# Reading a refractive index from photoemission thresholds

Plotted against $\sqrt F$, with $F$ the oxide field, the photoemission threshold falls with a slope set by the image force, and so by the oxide's refractive index. Ellipsometry gives the same index from reflected light. The points here are model calculations for silicon under HfO₂.

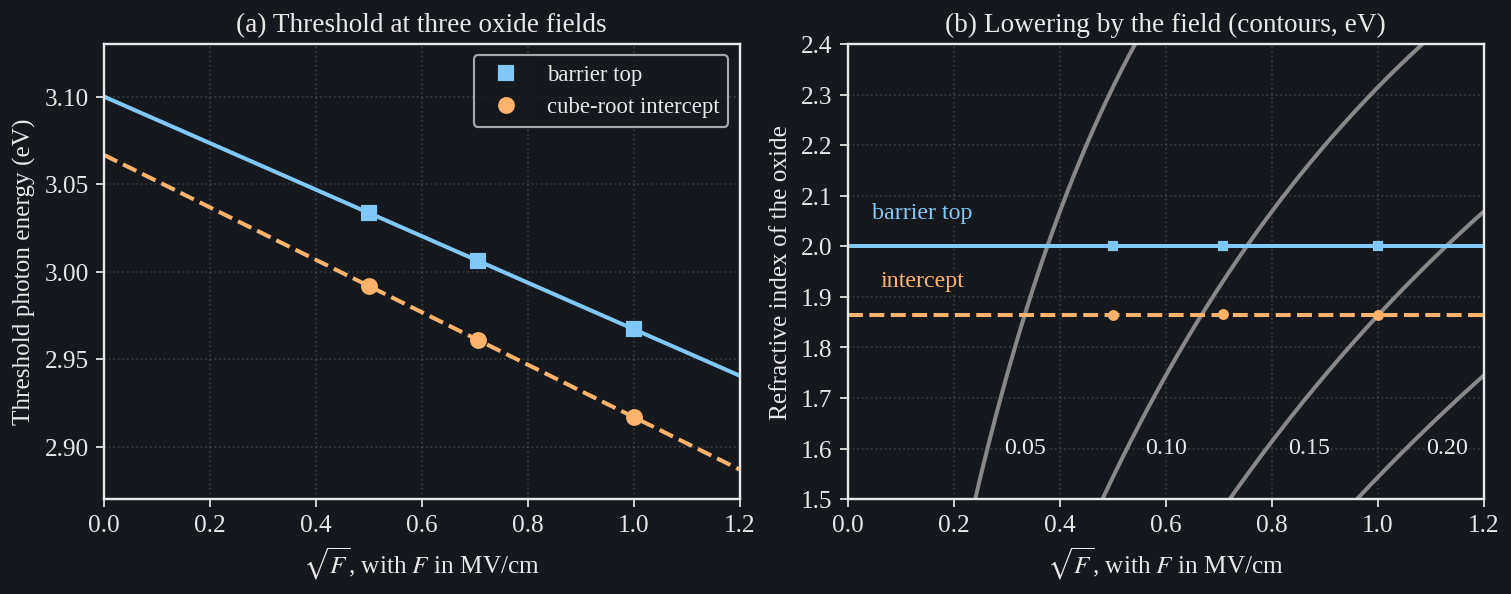

1. **Take the drop.** In panel (a), follow the dashed line from $\sqrt F=0$ to 1. It falls from about 3.07 to 2.92 eV, a lowering of 0.15 eV.

2. **Convert it.** In panel (b), go up from $\sqrt F=1$ to the 0.15 contour, the curve just left of its label. Read the index on the vertical axis.

3. **Compare with optics.** The solid line in (b) marks the index put into the model, which ellipsometry should return. The intercepts give a lower one because their slope is too steep. They come from straight lines fitted to the cube root of the yield in a fixed photon-energy window. As the field lowers the barrier, the window lies further above threshold, where that plot bends over more and extrapolates too low. In (a), the gap between the lines widens accordingly.

4. **Know what agreement tests.** Shift all orange points in (a) equally: the zero-field barrier changes, the index does not. Matching indices support the field dependence, not the barrier height.